Weak-coupling Airy formula for spin-forbidden transitions

Where two potential curves of different electronic spin cross, spin-orbit coupling lets a molecule pass from one to the other. This page derives the probability of that transition to lowest order in the coupling, for energies above, at and below the crossing. It then turns the probability into the predissociation width of a vibrational level and evaluates the widths for a model of the B state of O₂.

Premises and conventions

P1. Two states. The nuclei of a diatomic molecule move along the bond length R with reduced mass μ, and rotation is left out. The electronic space is restricted to two normalised eigenstates |1⟩ and |2⟩ of the spin-free electronic Hamiltonian, with different spin quantum numbers S₁ and S₂.

P2. Linear curves with slopes of the same sign. Let x be the displacement of R from the crossing, and measure all energies, including the total energy E, from the energy of the crossing. The two curves are taken to be, for all x,

Uⱼ(x) = −Fⱼx,   j = 1, 2.   (1)

The forces F₁ and F₂ are positive and unequal, so both curves form a wall on the left and fall to the right. We write

F = √(F₁F₂),   ΔF = |F₁ − F₂|.   (2)

P3. Constant coupling. The spin-orbit operator H_SO is a sum of one-electron terms, each the scalar product of an orbital vector operator with the spin of that electron. Its matrix element V = ⟨2|H_SO|1⟩ is independent of x. The relative phase of the two states is chosen to make V real and positive.

P4. Weak coupling. The transition amplitude is calculated to first order in V. Step 5 identifies the dimensionless parameter of this expansion.

The probability P(E) is the outgoing flux on curve 2 divided by the incoming flux on curve 1, for nuclei that arrive from large x on curve 1. It refers to a complete collision with the wall, the way in and the way out together.

Integrals without limits run over the whole real line. We use the standard properties of the Airy functions Ai and Bi, which solve y″(z) = zy(z). The integral representation and the Wronskian are

Ai(z) = (1/2π) ∫ exp[i(t³/3 + zt)] dt,   (3)

Ai(z)Bi′(z) − Ai′(z)Bi(z) = 1/π.   (4)

For z ≫ 1, with θ = (2/3)z^(3/2) + π/4, the leading asymptotic forms are

Ai(−z) ≈ sin θ/(√π z^(1/4)),   Bi(−z) ≈ cos θ/(√π z^(1/4)),   (5)

Ai(z) ≈ exp[−(2/3)z^(3/2)]/(2√π z^(1/4)).   (6)

Step 1. The coupled equations

Write the molecular wavefunction, multiplied by R, as u₁(x)|1⟩ + u₂(x)|2⟩. The electronic states depend on R, so the nuclear kinetic energy −(ħ²/2μ)∂²/∂R² produces off-diagonal terms containing ⟨2|∂/∂R|1⟩ and ⟨2|∂²/∂R²|1⟩. These are the non-adiabatic couplings of the Born-Oppenheimer separation.

Both vanish here. The operator S² of the total electronic spin does not depend on R. Differentiating S²|1⟩ = ħ²S₁(S₁ + 1)|1⟩ with respect to R therefore shows that every derivative of |1⟩ has spin S₁, and so is orthogonal to |2⟩. The same argument holds with the labels exchanged. The spin-free Hamiltonian has no element between the two states either, which leaves V as their sole coupling.

By P3, H_SO is a tensor of rank one in spin space. The Wigner-Eckart theorem then makes V zero unless S₁ and S₂, which are unequal, differ by one. Since H_SO commutes with rotations about the bond axis, the two states must also have the same projection of the total electronic angular momentum on that axis. We consider a pair that meets these conditions.

The diagonal element ⟨j|∂/∂R|j⟩ is imaginary, because |j⟩ stays normalised, and an R-dependent phase of |j⟩ removes it. The diagonal second-derivative and spin-orbit elements are counted as part of Uⱼ. Projecting the Schrödinger equation on the two states gives

[−(ħ²/2μ) d²/dx² − F₁x − E] u₁ = −V u₂,
[−(ħ²/2μ) d²/dx² − F₂x − E] u₂ = −V u₁.   (7)

This spin-pure, or diabatic, basis is the one suited to P4. Diagonalising the potential matrix would rotate the basis through an angle γ with (1/2) tan 2γ = V/(U₁ − U₂). The rotated states have a derivative coupling of magnitude

|dγ/dx| = (VΔF/4)/[(ΔFx/2)² + V²].

At the crossing this equals (ΔF/4)/V, which grows without bound as V → 0, whereas the coupling in (7) goes to zero.

Step 2. The uncoupled states

Set V = 0 and go to the momentum representation, with the convention

ψ(x) = (2πħ)^(−1/2) ∫ exp(ipx/ħ) f(p) dp.

The position x becomes iħ d/dp, and each line of (7) becomes an equation of first order:

(p²/2μ − E) fⱼ − iħFⱼ dfⱼ/dp = 0.

Its solution is

fⱼ(p) = (2πħFⱼ)^(−1/2) exp[i(Ep − p³/6μ)/(ħFⱼ)].   (8)

The prefactor normalises the states on the energy scale. In the scalar product of two states of the same curve, with energies E and E′, the cubic phases cancel and leave

(2πħFⱼ)⁻¹ ∫ exp[i(E − E′)p/(ħFⱼ)] dp = δ(E − E′).

To return to position space, define

aⱼ = (2μFⱼ/ħ²)^(1/3),   ξⱼ = aⱼ(x + E/Fⱼ).

The variable ξⱼ is the scaled distance from the classical turning point x = −E/Fⱼ, and it is positive on the allowed side. The substitution p = −ħaⱼt turns the phase of the Fourier integral into t³/3 − ξⱼt. Comparison with (3) gives the real function

ψⱼ(x) = (aⱼ/√Fⱼ) Ai(−ξⱼ).   (9)

It decays inside the wall and is a standing wave to the right of the turning point.

Step 3. The transition probability as an overlap

To separate incoming from outgoing waves, introduce a second solution of the uncoupled equation,

wⱼ(x) = (aⱼ/√Fⱼ) [Bi(−ξⱼ) + i Ai(−ξⱼ)].   (10)

By (5) it is proportional to exp(iθⱼ) at large x, where θⱼ = (2/3)ξⱼ^(3/2) + π/4 increases with x. It is therefore an outgoing wave, and its complex conjugate is an incoming one. From (4), together with dξⱼ/dx = aⱼ and aⱼ³/Fⱼ = 2μ/ħ², its flux and its Wronskian with ψⱼ are

(ħ/μ) Im(wⱼ* dwⱼ/dx) = 2/(πħ),
ψⱼ dwⱼ/dx − wⱼ dψⱼ/dx = −2μ/(πħ²).   (11)

Since ψⱼ = (wⱼ − wⱼ*)/(2i), the incoming part of ψⱼ carries one quarter of the flux of wⱼ. That is 1/(2πħ), the same for both curves and for every energy.

At zeroth order the solution we want is u₁ = ψ₁, u₂ = 0. At first order the second line of (7) reads

[−(ħ²/2μ) d²/dx² − F₂x − E] u₂ = −V ψ₁.   (12)

We need the solution that decays inside the wall and has no incoming wave. Variation of parameters gives

u₂(x) = −πV [w₂(x) I₁(x) + ψ₂(x) I₂(x)],   (13)

where I₁(x) is the integral of ψ₂ψ₁ from −∞ to x, and I₂(x) is the integral of w₂ψ₁ from x to +∞.

To verify (13), differentiate it. In the first derivative the terms from the limits of the two integrals cancel. In the second derivative they leave −πV(ψ₂ dw₂/dx − w₂ dψ₂/dx)ψ₁, which by (11) is (2μ/ħ²)Vψ₁. Multiplication by −ħ²/2μ gives the right side of (12). All remaining terms cancel because ψ₂ and w₂ solve the uncoupled equation.

The boundary conditions hold as well. As x → −∞, the growth of w₂ is offset by the decay of ψ₂, and ψ₁ decays too, so both terms vanish. As x → +∞, the two integrands have amplitudes that fall as x^(−1/2) and phases θ₂ ± θ₁ that grow as x^(3/2); for the difference of the phases this requires F₁ ≠ F₂. One integration by parts then shows that the tails of the integrals fall as 1/x. Hence I₂ tends to zero, and I₁ tends to the overlap

M(E) = ∫ ψ₂(x) ψ₁(x) dx.

Far from the wall, u₂ is thus the outgoing wave −πVM w₂. Its flux is π²V²M² × 2/(πħ). Dividing by the incoming flux 1/(2πħ) gives

P(E) = 4π²V²M².   (14)

With states normalised on the energy scale, M has the dimension of an inverse energy, so P is dimensionless.

Step 4. The overlap integral

M is symmetric in the two labels, so we may take F₂ > F₁ from here on. By Parseval's theorem the overlap can be evaluated with the momentum functions (8):

M = ∫ f₂* f₁ dp = (2πħF)⁻¹ ∫ exp[i(Ep − p³/6μ)/(ħQ)] dp,   (15)

where

1/Q = 1/F₁ − 1/F₂ = ΔF/F².

The phase has the same form as that of a single state in a linear potential with force Q. We therefore scale the momentum with q = (2μQ/ħ²)^(1/3) and put p = ħqt. The cubic term becomes ħ²q³t³/(6μQ) = t³/3, and the linear term becomes (qE/Q)t. The factor in front of the integral over t is q/(2πF).

Two energies have appeared, Q/q in the phase and F/q in the prefactor. Written out, they are

E₀ = Q/q = [ħ²F⁴/(2μΔF²)]^(1/3),
V₀ = F/q = [ħ²FΔF/(2μ)]^(1/3).   (16)

With the reduced energy ε = E/E₀, the overlap is

M = (2πV₀)⁻¹ ∫ exp[i(εt − t³/3)] dt = Ai(−ε)/V₀.   (17)

The last equality follows from (3) after t is replaced by −t. No condition on the sign or size of E was needed.

Step 5. The Airy formula and its expansion parameter

Inserting (17) in (14), and writing λ = V/V₀, gives the result:

P(E) = 4π²λ² Ai²(−ε)
     = 4π²V² [2μ/(ħ²FΔF)]^(2/3) Ai²(−E [2μΔF²/(ħ²F⁴)]^(1/3)).   (18)

To see that λ is the parameter of the expansion, return to the full equations (7) in the momentum representation, and write their solutions as cⱼfⱼ with coefficients cⱼ that depend on p. The terms without a derivative of cⱼ cancel on the left, leaving iħF₁f₁ dc₁/dp = Vf₂c₂ and the same equation with the labels exchanged. In the variable t these become

i dc₁/dt = λ exp[−i(εt − t³/3)] c₂,
i dc₂/dt = λ exp[+i(εt − t³/3)] c₁.   (19)

The mass, the forces, the coupling and the energy enter through λ and ε alone. Start from c₁ = 1 and c₂ = 0 at t → −∞, the limit of large incoming momentum. The first iteration gives c₂(+∞) = −2πiλ Ai(−ε), whose squared modulus is (18) again. Each further iteration brings one more factor λ, and c₂ contains the odd powers. The next term of P is therefore of order λ⁴, and P4 is the condition λ ≪ 1.

Three consequences follow from the shape of Ai. At the energy of the crossing the probability is finite, P(0) = 4.98 λ². The largest value, P = 11.3 λ², lies above the crossing, at E = 1.019 E₀. The first-order probability vanishes at each zero of Ai(−ε), the first of which is at E = 2.338 E₀.

Step 6. Well above the crossing

Define v = √(2|E|/μ). For E > 0 this is the classical speed at the crossing, which is the same on both curves. From (16) we have V₀²/√E₀ = ħΔF/√(2μ), and hence

V₀² √|ε| = ħvΔF/2.   (20)

Define also the phase φ = (2/3)|ε|^(3/2). For ε ≫ 1, equation (5) gives Ai²(−ε) ≈ sin²(φ + π/4)/(π√ε). With (20), the formula (18) becomes

P ≈ [8πV²/(ħvΔF)] sin²(φ + π/4).   (21)

Because φ is proportional to v³, the speed changes by the fraction π/(3φ) while φ advances through one period π of the oscillation. This fraction is small for ε ≫ 1. We may then hold the prefactor fixed and replace sin² by its mean of 1/2, which gives the average

⟨P⟩ = 4πV²/(ħvΔF).   (22)

Both (21) and (22) can be resolved into two passages through the crossing. Let the nuclei pass through it outwards at constant speed, x = vτ, with τ the time. The gap U₂ − U₁ is −ΔFvτ, and first-order time-dependent perturbation theory gives the amplitude

−(iV/ħ) ∫ exp[−iΔFvτ²/(2ħ)] dτ = −(iV/ħ) √(2πħ/(ΔFv)) exp(−iπ/4),

where the Fresnel integral has been used. On the inward passage the velocity is reversed, and the last factor is exp(+iπ/4). Either passage has the probability

P_single = 2πV²/(ħvΔF),

which is the first term in the expansion of the Landau-Zener expression 1 − exp[−2πV²/(ħvΔF)]. The average (22) is twice this value, one contribution for each passage.

For the oscillation we need the action between the turning point and the crossing. On curve j it is the integral of √(2μ(E + Fⱼx)) from −E/Fⱼ to 0, namely

Aⱼ = (2/3) √(2μ) E^(3/2)/Fⱼ.

The difference is A₁ − A₂ = (2/3)√(2μ) E^(3/2) ΔF/F², which by (16) equals ħφ. Nuclei that change state on the way out have been reflected on curve 1, and nuclei that change state on the way in have been reflected on curve 2. The actions of these two paths differ by 2ħφ. Including the two Fresnel phases, their amplitudes add to give

P_single |1 + exp[i(2φ − π/2)]|² = 4 P_single sin²(φ + π/4).

This is (21). The oscillation of the Airy formula is thus the interference of the two paths.

Step 7. Well below the crossing

For ε ≪ −1, equation (6) gives Ai²(−ε) ≈ exp(−2φ)/(4π√|ε|). Using (20) once more,

P ≈ [2πV²/(ħvΔF)] exp(−2φ),
2φ = 4√(2μ) |E|^(3/2) ΔF/(3ħF²).   (23)

Both turning points now lie at positive x, at |E|/Fⱼ, so the crossing is classically forbidden on both curves. The tunnelling action from the crossing to the turning point of curve j is the integral of √(2μ(|E| − Fⱼx)) from 0 to |E|/Fⱼ:

Bⱼ = (2/3) √(2μ) |E|^(3/2)/Fⱼ.

Comparison with (23) shows that φ = (B₁ − B₂)/ħ. Below the crossing the transition proceeds by tunnelling, and for slopes of the same sign its exponent is set by the difference of the two tunnelling actions. At fixed energy and fixed forces the exponent grows as √μ, so heavier nuclei have a steeper fall of P below the crossing.

Step 8. From the probability to a predissociation width

Now let curve 1 turn upwards at larger x and form a well, while curve 2 stays repulsive. A vibrational level n of the well, with energy Eₙ and unit-normalised wavefunction χₙ, can then decay into the continuum of curve 2. Two further premises are needed.

P5. The well is semiclassical. Its levels and their normalisation are given by the WKB approximation.

P6. The overlap of χₙ with the continuum is collected on the inner wall, where (1) holds. In that integral χₙ may be replaced by the solution for the straight wall, continued to all x.

For a level whose width is small compared with the level spacing, Fermi's golden rule gives the decay rate Γₙ/ħ, with

Γₙ = 2πV² (∫ ψ₂ χₙ dx)².   (24)

Here Γₙ is the full width at half maximum in energy, and ψ₂ is taken at the energy Eₙ. No separate density of states appears, because ψ₂ is normalised on the energy scale.

On the straight wall χₙ and ψ₁ solve the same equation and both decay to the left, so they are proportional. We find the constant by comparing their amplitudes in the allowed region. Let p(x) be the classical momentum on curve 1, and let Tₙ = 2μ ∫ dx/p be the vibrational period, with the integral taken between the turning points. The WKB function is C p^(−1/2) times the sine of a phase. Replacing the squared sine by 1/2 in the normalisation integral gives 1 = C²Tₙ/(4μ), so that C² = 4μ/Tₙ.

For ψ₁ we use (5) in (9), with p = ħa₁√ξ₁. The result has the same form, with 2μ/(πħ) in place of C². The ratio of the two squared amplitudes is 2πħ/Tₙ, and so on the inner wall

χₙ = √(ħωₙ) ψ₁,   ωₙ = 2π/Tₙ.   (25)

The energy ħωₙ is the local level spacing. Indeed, the WKB quantisation rule is 2∫p dx = 2πħ(n + 1/2), again between the turning points, and its derivative with respect to n is Tₙ dEₙ/dn = 2πħ.

Inserting (25) in (24) and using (17) and (18), we obtain

Γₙ = 2πħωₙ λ² Ai²(−Eₙ/E₀) = ħωₙ P(Eₙ)/(2π).   (26)

The decay rate is therefore P(Eₙ)/Tₙ, the probability per collision with the inner wall times the number of collisions per unit time. Equation (26) also gives Γₙ/(ħωₙ) = P/(2π), so weak coupling secures the narrow levels that the golden rule requires.

Range of validity

The Airy formula (18) rests on P1 to P4 and holds for either sign of E. The forms (21) and (22) need ε ≫ 1 in addition, and (23) needs ε ≪ −1. The width (26) rests on P1 to P6, with P2 applied to the repulsive curve and to the inner wall of the well.

Numerical illustration: a model of B-state predissociation in O₂

Take two atoms of mass 16 amu, so that μ = 8 amu. Curve 1 stands for the bound B state, and curve 2 for a repulsive state whose spin differs from it by one unit. The shapes of the curves, the position of the crossing and the coupling are all assumed. The widths that follow belong to this model and are not data for the real molecule.

The well has two straight sides. Its inner wall has the assumed force F₁ = 2.5 eV/Å and descends to a minimum at an assumed depth D = 0.5 eV below the crossing, at x = D/F₁. From there the outer wall rises with the assumed slope G = 1.25 eV/Å. The repulsive curve has the assumed force F₂ = 7.5 eV/Å. It lies below curve 1 for all x > 0, so there is a single crossing. The assumed spin-orbit element is V = 4 meV.

Equations (2) and (16) give F = 4.33 eV/Å, ΔF = 5 eV/Å, E₀ = 154 meV and V₀ = 178 meV. The expansion parameter is λ = 0.0224. The largest probability at any energy is 0.00571, and no width exceeds 9.09 × 10⁻⁴ times the local level spacing.

Let W = E + D be the energy above the minimum, and put 1/K = 1/F₁ + 1/G. Adding the actions on the two straight sides gives ∫p dx = (2/3)√(2μ) W^(3/2)/K. The quantisation rule and its derivative then yield

Wₙ = [ħ²K²/(2μ)]^(1/3) [(3π/2)(n + 1/2)]^(2/3),
ħωₙ = (2/3)Wₙ/(n + 1/2).   (27)

The table lists every second level from n = 2 to n = 16, with Eₙ = Wₙ − D. The probability comes from (18), and the width from (26) is expressed as a wavenumber.

n | Eₙ (meV) | ε | ħωₙ (meV) | P | Γₙ/hc (cm⁻¹)
2 | −207 | −1.34 | 78.2 | 1.56 × 10⁻⁴ | 0.0157
4 | −66.3 | −0.430 | 64.3 | 0.00122 | 0.101
6 | 54.2 | 0.351 | 56.8 | 0.00391 | 0.285
8 | 163 | 1.05 | 52.0 | 0.00570 | 0.380
10 | 263 | 1.70 | 48.4 | 0.00297 | 0.185
12 | 357 | 2.31 | 45.7 | 5.7 × 10⁻⁶ | 3.4 × 10⁻⁴
14 | 446 | 2.89 | 43.5 | 0.00228 | 0.127
16 | 531 | 3.44 | 41.7 | 0.00307 | 0.164

Levels 2 and 4 lie below the crossing and decay by tunnelling. For level 2 the asymptotic form (23) gives P ≈ 1.73 × 10⁻⁴, against 1.56 × 10⁻⁴ from the Airy formula.

Level 8 lies near the first maximum of Ai²(−ε) and is the widest in the table, with a lifetime ħ/Γ₈ = 14.0 ps. Level 12 lies near the first zero. Equation (26) gives it less than a hundredth of the width of level 8, although the coupling V is the same for both.

The probability rises smoothly out of the tunnelling region, reaches its largest value of 0.00571 above the crossing, at ε = 1.019, and then oscillates between zeros and lower maxima. The curve is the Airy formula (18) as a function of ε at fixed λ = 0.0224, and the points are the levels of the table, with n increasing from left to right. Level 8 sits near the top of the first peak and level 12 near the first zero, while levels 14 and 16 lie on either side of the second peak.

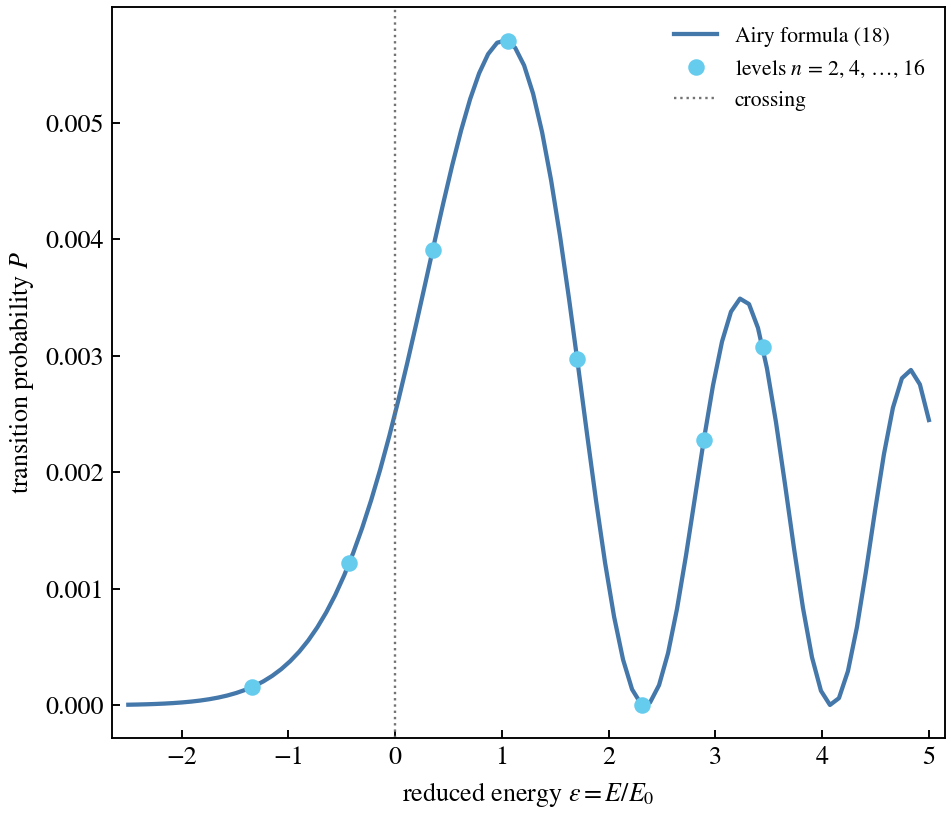

For level 16 the speed at the crossing is 3.58 km/s. The average (22) is 0.00171, and restoring the interference factor through (21) gives 0.00305, against 0.00307 from the Airy formula.

Premises P5 and P6 can be checked for level 8 by solving the well without them. On the inner side its eigenfunction is a multiple of Ai(−ξ₁). On the outer side it is a multiple of Ai[g(x − D/F₁ − W/G)], with g = (2μG/ħ²)^(1/3). Matching value and slope at the minimum gives W = 662.9 meV, against 662.7 meV from (27). Normalising this eigenfunction and integrating (24) numerically over both sides of the well gives Γ₈/hc = 0.381 cm⁻¹. The value from the Airy formula, 0.380 cm⁻¹, agrees with it to within a tenth.